# Saturating thickness error from gas-phase transfer

Let the gas-side transfer coefficient differ slightly between two places on a wafer during oxidation. The place with the weaker supply grows the thinner oxide. For growth from bare silicon, the thickness difference rises with oxidation time towards a finite ceiling. This page derives the difference and its ceiling from the linear-parabolic growth model, and then evaluates both for a model steam oxidation.

The result, with $h$ the gas-phase transfer coefficient referred to concentrations in the oxide, is

$$
dx=-\frac{2D\,x}{2x+A}\,d\!\left(\frac1h\right),\qquad |dx|<D\left|d\!\left(\frac1h\right)\right| .
$$

## Premises and conventions

Fluxes count oxidant molecules per area and time and are positive towards the silicon. Concentrations count molecules per volume. The oxide thickness is $x$, and $t$ is the oxidation time.

| Symbol | Meaning |
|---|---|
| $p_G$, $p_S$ | oxidant partial pressure in the bulk gas and at the oxide surface |
| $h_G$ | transfer coefficient for concentrations in the gas, a velocity |
| $H$ | Henry constant, defined by $C=Hp$ |
| $C_0$, $C_i$ | oxidant concentration in the oxide at its outer surface and at the silicon |
| $C^*$ | $Hp_G$, the concentration in equilibrium with the bulk gas |
| $D$ | oxidant diffusivity in the oxide |
| $k$ | rate coefficient of the reaction at the silicon |
| $N_1$ | oxidant molecules consumed per volume of oxide formed |

The derivation uses these premises:

1. **Gas.** The oxidant is an ideal gas at the wafer temperature $T$. Its flux to the surface is $h_G$ times the difference between the bulk and surface gas concentrations.
2. **Solubility.** Henry's law $C=Hp$ holds at the outer oxide surface, with $H$ independent of pressure.
3. **Transport.** The oxidant crosses the oxide by Fickian diffusion with constant $D$.
4. **Reaction.** The reaction at the silicon is of first order in $C_i$, with constant $k$.
5. **Quasi-steady flux.** At each instant the same flux $F$ passes through the gas, the oxide and the reaction.
6. **Local growth.** Each place on the flat wafer follows this one-dimensional model with its own $h_G$. Lateral transport in the oxide is left out.
7. **Uniform remainder.** The quantities $T$, $p_G$, $H$, $D$, $k$ and $N_1$ are the same at all places compared. These quantities and each local $h_G$ are positive and constant during growth. The places are compared at the same oxidation time $t$.
8. **Start.** The silicon is bare at $t=0$, so $x(0)=0$.

In steam, one silicon atom and two water molecules react to form one $\mathrm{SiO_2}$ unit and two hydrogen molecules. Hence $N_1$ is twice the number density of $\mathrm{SiO_2}$ units. The released hydrogen is taken to leave without changing the quantities in the table that are held constant.

## Step 1: Refer the gas-phase transfer to the oxide

By the ideal-gas law, a partial pressure $p$ corresponds to a gas concentration $p/(k_BT)$. Premise 1 therefore reads

$$
F=\frac{h_G}{k_BT}\,(p_G-p_S).
$$

Henry's law gives $p_G=C^*/H$ and $p_S=C_0/H$. Substituting both,

$$
F=\frac{h_G}{Hk_BT}\,(C^*-C_0)=h\,(C^*-C_0),
\qquad h=\frac{h_G}{Hk_BT}.
$$

The product $Hk_BT$ is the ratio of the oxidant concentration in the oxide to that in the gas at equilibrium. It has no dimension, so $h$ is a velocity like $h_G$.

Since $H$ and $T$ are uniform, a change in transfer coefficient gives

$$
d\!\left(\frac1h\right)=Hk_BT\;d\!\left(\frac1{h_G}\right).
$$

A place with smaller $h_G$ thus has larger $1/h$.

## Step 2: Add the three concentration drops

In the quasi-steady state without reaction inside the oxide, the concentration profile there is linear. The three laws for the common flux are

$$
F=h(C^*-C_0),\qquad F=\frac{D}{x}(C_0-C_i),\qquad F=kC_i .
$$

Solve each law for its concentration drop:

$$
C^*-C_0=\frac Fh,\qquad C_0-C_i=\frac{Fx}{D},\qquad C_i=\frac Fk .
$$

Adding these equations removes $C_0$ and $C_i$:

$$
C^*=F\left(\frac1h+\frac xD+\frac1k\right),
\qquad
F=\frac{C^*}{\dfrac1k+\dfrac1h+\dfrac xD}.
$$

The terms in the denominator act as resistances in series. The gas contributes $1/h$, which does not depend on thickness. The oxide contributes $x/D$, which grows with thickness.

## Step 3: Integrate the growth law

Forming a thickness $dx$ of oxide consumes $N_1\,dx$ oxidant molecules per area. The flux supplies $F\,dt$, so

$$
N_1\frac{dx}{dt}=\frac{C^*}{\dfrac1k+\dfrac1h+\dfrac xD}.
$$

Multiply by the denominator and by $2D/N_1$. With the definitions

$$
A=2D\left(\frac1k+\frac1h\right),\qquad B=\frac{2DC^*}{N_1},
$$

this becomes

$$
(2x+A)\,\frac{dx}{dt}=B .
$$

Integration from $x=0$ at $t=0$ gives the linear-parabolic law

$$
x^2+Ax=Bt .
$$

For $t>0$ the product of the two roots of this quadratic is $-Bt<0$, so one root is positive. It is the thickness:

$$
x(t)=\frac{\sqrt{A^2+4Bt}-A}{2}.
$$

The gas-phase coefficient enters $A$ but not $B$. This separation leads to the saturation found below.

## Step 4: Vary the transfer resistance at fixed time

Two places on one wafer share the same oxidation time. The variation is therefore taken at fixed $t$, with $B$ fixed and

$$
dA=2D\,d\!\left(\frac1h\right).
$$

Differentiating $x^2+Ax=Bt$ gives

$$
2x\,dx+A\,dx+x\,dA=0 .
$$

Since $2x+A>0$, division is allowed:

$$
dx=-\frac{x\,dA}{2x+A}
=-\frac{2D\,x}{2x+A}\,d\!\left(\frac1h\right).
$$

The minus sign states that a larger gas-side resistance gives a thinner oxide. The factor $D\,d(1/h)$ has the dimension of length, as a thickness change must.

## Step 5: Bound the error and find its limit

Rewrite the magnitude as

$$
|dx|=D\left|d\!\left(\frac1h\right)\right|\;\frac{2x}{2x+A}.
$$

For $x>0$ and $A>0$, the last fraction lies between 0 and 1. Hence, for a nonzero change,

$$
|dx|<D\left|d\!\left(\frac1h\right)\right| .
$$

The fraction equals $1-A/(2x+A)$, so it increases with $x$. It tends to 1 as $x\to\infty$, which makes the bound the long-time limit of the error and not merely an upper estimate.

The explicit root gives $2x+A=\sqrt{A^2+4Bt}$. In terms of time,

$$
dx=-D\,d\!\left(\frac1h\right)\left[1-\frac{A}{\sqrt{A^2+4Bt}}\right].
$$

The error reaches half its ceiling when the square root is twice $A$. This happens at

$$
t_{1/2}=\frac{3A^2}{4B},\qquad x(t_{1/2})=\frac A2 .
$$

## Why the error saturates

The same result follows from a delay. The time needed to reach a chosen thickness $x$ is $t=(x^2+Ax)/B$. At fixed $x$, a change in gas-side resistance changes this time by

$$
dt=\frac{x\,dA}{B}=\frac{2D\,x}{B}\,d\!\left(\frac1h\right).
$$

The delay is proportional to the thickness grown. Meanwhile the growth rate is $B/(2x+A)$, which falls as the oxide thickens. The thickness lost is the rate times the delay:

$$
dx=-\frac{B}{2x+A}\,dt=-\frac{2D\,x}{2x+A}\,d\!\left(\frac1h\right).
$$

For $x\gg A/2$, the delay grows as $x$ while the rate falls as $1/x$. Their product approaches a constant.

The relative error behaves differently:

$$
\frac{dx}{x}=-\frac{2D}{2x+A}\,d\!\left(\frac1h\right).
$$

Its magnitude decreases with thickness. Its limit for $x\to0$ is $|dA|/A$, the relative change of the total resistance of the gas and the reaction. The absolute error thus rises to its ceiling while the relative error falls towards zero.

## The bound for a finite difference

The bound does not require the change to be small. Let two places have $1/h_1<1/h_2$, so that $A_1<A_2$. At the same time $t$,

$$
x_1^2+A_1x_1=x_2^2+A_2x_2 .
$$

Subtract $x_2^2+A_1x_2$ from both sides and factor the left side:

$$
(x_1-x_2)(x_1+x_2+A_1)=(A_2-A_1)\,x_2 .
$$

The right side and the second factor on the left are positive, so $x_1>x_2$. Then

$$
x_1-x_2=(A_2-A_1)\frac{x_2}{x_1+x_2+A_1}
<\frac{A_2-A_1}{2},
$$

because $x_1+x_2+A_1>2x_2$. Inserting $A_2-A_1=2D(1/h_2-1/h_1)$ yields

$$
0<x_1-x_2<D\left(\frac1{h_2}-\frac1{h_1}\right).
$$

Apply this to the places with the smallest and largest $1/h$ on a wafer. The full spread in thickness is then below $D$ times the full spread in $1/h$.

## Two consequences for process conditions

**Pressure.** The ceiling contains neither $C^*$ nor $k$. Changing $p_G$ at fixed $D$, $H$, $T$ and $h_G$ leaves it unchanged. The pressure does enter $B$, and so sets how soon the error approaches the ceiling. At a fixed target thickness even the error itself is independent of $p_G$, since $A$ does not contain the pressure.

**Initial oxide.** Replace the bare surface by a uniform initial oxide of thickness $x_i$. Integrating the growth law from $x_i$ gives

$$
x^2+Ax=x_i^2+Ax_i+Bt .
$$

With $x_i$ and $t$ fixed, differentiation now gives

$$
dx=-\frac{2D\,(x-x_i)}{2x+A}\,d\!\left(\frac1h\right).
$$

The thickness grown in the present step replaces the total thickness in the numerator. The long-time ceiling is the same as before. For bare silicon, $x_i=0$ restores the earlier formula.

## Numerical illustration: steam over a flat wafer

Consider pure steam at 1 atm and 1100 °C, so that $T$ is 1373.15 K and $p_G$ is the full pressure. The following parameters are assumed and define a model system.

| Assumed parameter | Value |
|---|---|
| $D$ | 10⁻⁹ cm²/s |
| $k$ | 2 × 10⁻⁴ cm/s |
| $H$ | 3 × 10¹⁹ cm⁻³ atm⁻¹ |
| density of $\mathrm{SiO_2}$ units | 2.2 × 10²² cm⁻³ |
| $h_G$ at the centre | 5 cm/s |
| $h_G$ at the edge | 4 cm/s |

**Gas-side resistance.** The concentration ratio $Hk_BT$ is 5.61. It gives $1/h$ as 1.12 s/cm at the centre and 1.40 s/cm at the edge. The change from centre to edge is 0.281 s/cm. For comparison, the reaction resistance $1/k$ is 5000 s/cm.

**Growth constants.** At the centre, $A$ is 100 nm. The uniform parabolic constant $B$ is 136 nm²/s.

**Ceiling.** The product $D\,d(1/h)$ is 0.00281 nm. Half of this is reached after 55.0 s.

The thickness deficit $|dx|$ at the edge levels off just below the ceiling, after passing half of it at $t_{1/2}$. It is plotted from the differential formula against oxidation time on a logarithmic axis, for steam at 1 atm and 1100 °C, with $h_G$ fixed at 5 cm/s at the centre and 4 cm/s at the edge.

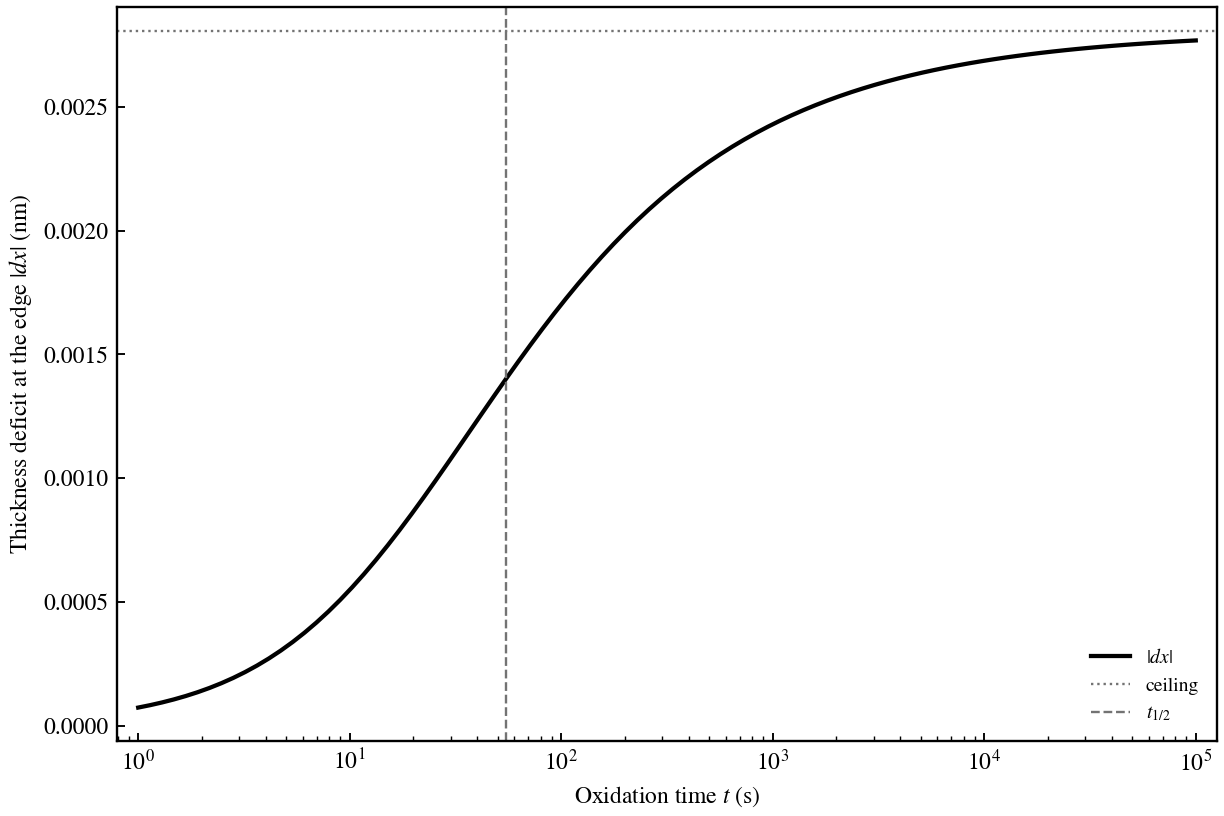

The next table follows the error through the run. The thickness is that at the centre, and $dx$ is the edge value minus the centre value from the differential formula.

| Time (s) | Thickness $x$ (nm) | $dx$ (nm) | Fraction of ceiling |
|---|---|---|---|
| 36 | 36.1 | −0.00118 | 0.419 |
| 360 | 177 | −0.00219 | 0.780 |
| 3600 | 652 | −0.00261 | 0.929 |

As a check on the differential, solve the quadratic separately for the edge and the centre at 3600 s. Subtracting the two thicknesses gives −0.00261 nm. Its relative difference from the tabulated $dx$ is 2 × 10⁻⁶.

The edge of the model wafer is thinner at all three times, and the deficit rises while staying below the ceiling. At the last time the deficit is a fraction 4.00 × 10⁻⁶ of the centre thickness. For these assumed parameters, continuing the run indefinitely would not raise the gas-phase contribution to the thickness difference above 0.00281 nm.